# Edge-to-centre density ratio in a nitrogen capacitive discharge

## Question

I have a capacitive discharge in N₂ at 5 Pa between large parallel plates 5 cm apart, with the gas at 300 K. I want the ion current density at the plates, so I need the ratio $h_l=n_s/n_0$ of the plasma density at the sheath edge to that at the centre.

I describe the discharge by a model with these assumed parameters:

- sheath thickness at each plate: 5 mm
- charge-exchange cross section, independent of energy: $\sigma$ = 5 × 10⁻¹⁹ m²
- electron temperature in energy units: $T_e$ = 3 eV
- central density: $n_0$ = 10¹⁶ m⁻³
- one ion species, N₂⁺, of mass $M$ = 28 amu, and no negative ions

I have come across two formulas, where $\lambda$ is the ion mean free path and $l$ the length of the plasma between the sheath edges:

$$h_l=C\left(\frac{\lambda}{l}\right)^{1/2},\qquad h_l=a\left(3+\frac{l}{2\lambda}\right)^{-1/2},$$

with $C$ = 1.24 and $a$ = 0.86. Where does the first come from, do the two agree, and what ion current density and ionisation frequency follow for my discharge?

## Answer

The first formula is the limit $l\gg\lambda$ of a model in which the ion mobility falls as the drift speed rises. For your parameters the full model gives $h_l$ = 0.248 and an ion current density of 1.28 A/m². The two formulas share the scaling $(\lambda/l)^{1/2}$ at large $l/\lambda$, with slightly different coefficients.

### 1. Ion drift at constant mean free path

Take the neutrals at rest and let each charge-exchange collision replace a moving ion by one at rest. In a steady field $E>0$ that is uniform on the scale of $\lambda$, with ionisation left out of this local balance, the ion velocity distribution obeys, for $v>0$,

$$\frac{eE}{M}\frac{df}{dv}=-\frac{v}{\lambda}f
\quad\Rightarrow\quad f\propto\exp\left(-\frac{Mv^2}{2eE\lambda}\right).$$

The mean of this half-Gaussian is the drift speed $u$:

$$u=\sqrt{\frac{2}{\pi}}\sqrt{\frac{eE\lambda}{M}},\qquad u^2=\frac{2e\lambda}{\pi M}E .$$

So the mobility $u/E=2e\lambda/(\pi M u)$ varies as $1/u$.

### 2. Fluid equations

Put $x=0$ at the centre and consider $0<x<l/2$. The plasma is quasi-neutral, and the electrons are isothermal with negligible inertia and friction. Their force balance gives $E=-(T_e/e)\,n'/n$, where a prime means $d/dx$. With the Bohm speed $u_B=\sqrt{T_e/M}$,

$$u^2=-c^2\frac{n'}{n},\qquad c^2=\frac{2\lambda u_B^2}{\pi}.$$

Here $c^2$ is shorthand with the unit m³/s²; it has nothing to do with the speed of light. For a uniform ionisation frequency $\nu_{iz}$ and no volume loss, continuity reads

$$(nu)'=\nu_{iz}n .$$

Divide by $n$ and insert $n'/n=-u^2/c^2$:

$$u'=\nu_{iz}+\frac{u^3}{c^2}.$$

### 3. Density as a function of speed

Dividing $n'/n$ by $u'$ removes $x$:

$$\frac{1}{n}\frac{dn}{du}=-\frac{u^2}{\nu_{iz}c^2+u^3}.$$

By symmetry $u=0$ at the centre, where $n=n_0$. Integration gives

$$\frac{n}{n_0}=(1+s^3)^{-1/3},\qquad s=\frac{u}{(\nu_{iz}c^2)^{1/3}}.$$

The position follows from the equation for $u'$:

$$x=\left(\frac{c^2}{\nu_{iz}^2}\right)^{1/3}I(s),\qquad I(s)=\int_0^s\frac{dt}{1+t^3}.$$

In closed form,

$$I(s)=\frac16\ln\frac{(1+s)^2}{1-s+s^2}+\frac{1}{\sqrt3}\left[\arctan\frac{2s-1}{\sqrt3}+\frac{\pi}{6}\right].$$

### 4. The sheath edge

Impose the Bohm speed as the boundary condition, $u=u_B$ at $x=l/2$, and call the value of $s$ there $s_B$. Its definition gives

$$\nu_{iz}=\frac{u_B^3}{c^2s_B^3}=\frac{\pi u_B}{2\lambda s_B^3}.$$

Putting this into $x=l/2$ leaves

$$\boxed{\frac{l}{\lambda}=\frac{4}{\pi}s_B^2I(s_B),\qquad h_l=(1+s_B^3)^{-1/3}}$$

The electron temperature has dropped out: in this model $h_l$ depends on $l/\lambda$ alone.

For $l\gg\lambda$, $s_B$ is large, so $h_l\to1/s_B$ and $I\to2\pi/(3\sqrt3)$. Then

$$h_l\to\left(\frac{8}{3\sqrt3}\right)^{1/2}\left(\frac{\lambda}{l}\right)^{1/2},$$

which is your first formula, with $C=\sqrt{8/(3\sqrt3)}$ = 1.24.

### 5. Numbers

**Mean free path.** The ideal gas law gives

$$n_g=\frac{p}{k_BT_g},\qquad \lambda=\frac{1}{n_g\sigma},$$

so $n_g$ = 1.21 × 10²¹ m⁻³ and $\lambda$ = 1.66 mm.

**Plasma length.** Subtracting two sheaths from the gap leaves $l$ = 4.00 cm, hence $l/\lambda$ = 24.1.

**Density ratio.** Since $s^2I(s)$ increases with $s$, the boxed equation has one root. It is $s_B$ = 4.01, which gives $h_l$ = 0.248. The limiting formula gives 0.253, which is 1.8 % higher.

**Bohm speed.** With $T_e$ = 4.81 × 10⁻¹⁹ J and $M$ = 4.65 × 10⁻²⁶ kg, $u_B$ = 3220 m/s.

**Ionisation frequency.** From section 4, $\nu_{iz}$ = 4.72 × 10⁴ s⁻¹. This is the value needed to sustain the steady profile.

**Ion current density.** With no ionisation or ion loss inside the sheath, the time-averaged ion flux at the plate equals that at the sheath edge:

$$J_i=e\,h_l\,n_0\,u_B .$$

This gives $J_i$ = 1.28 A/m², or 0.128 mA/cm².

**Check by particle balance.** Integrating continuity over the whole plasma gives $\nu_{iz}\bar n\,l=2h_ln_0u_B$, where $\bar n$ is the mean density. The numbers above yield $\bar n/n_0$ = 0.844. Averaging the profile $(1+s^3)^{-1/3}$ over $x$ gives 0.844, the same value.

### 6. Do the two formulas agree?

For $l\gg\lambda$ your second formula becomes $a\sqrt2\,(\lambda/l)^{1/2}$. Its coefficient is 1.22, against 1.24 from the model, a difference of 2.0 %.

At finite length, compare $h_l^{-2}$. For large $s_B$ the integral is $I(s_B)\approx2\pi/(3\sqrt3)-1/(2s_B^2)$, so the model gives

$$h_l^{-2}\approx\frac{3\sqrt3}{8}\left(\frac{l}{\lambda}+\frac{2}{\pi}\right),$$

while the second formula is

$$h_l^{-2}=\frac{1}{2a^2}\left(\frac{l}{\lambda}+6\right).$$

The second expression has both the larger prefactor and the larger offset, so it gives the smaller $h_l$. For your discharge it yields 0.222, and the model's 0.248 lies 12 % above it. Since $J_i$ is proportional to $h_l$, using the second formula with the same $n_0$ and $T_e$ lowers the current density to 1.14 A/m².

How closely do the two formulas follow the full model as the plasma becomes longer compared with the mean free path? The plot shows $h_l$ against $l/\lambda$ for all three, with $a$ = 0.86 in the second formula and a vertical line at your discharge. The first formula approaches the model from above and nearly merges with it at large $l/\lambda$, while the second stays below the model over the whole range, with the widest gap at small $l/\lambda$.

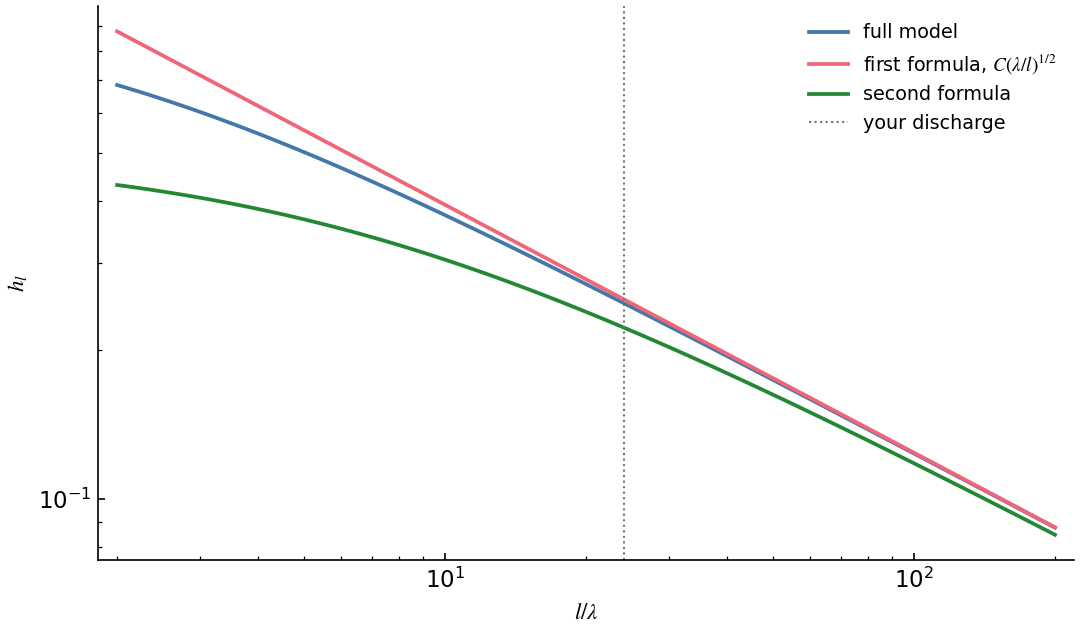

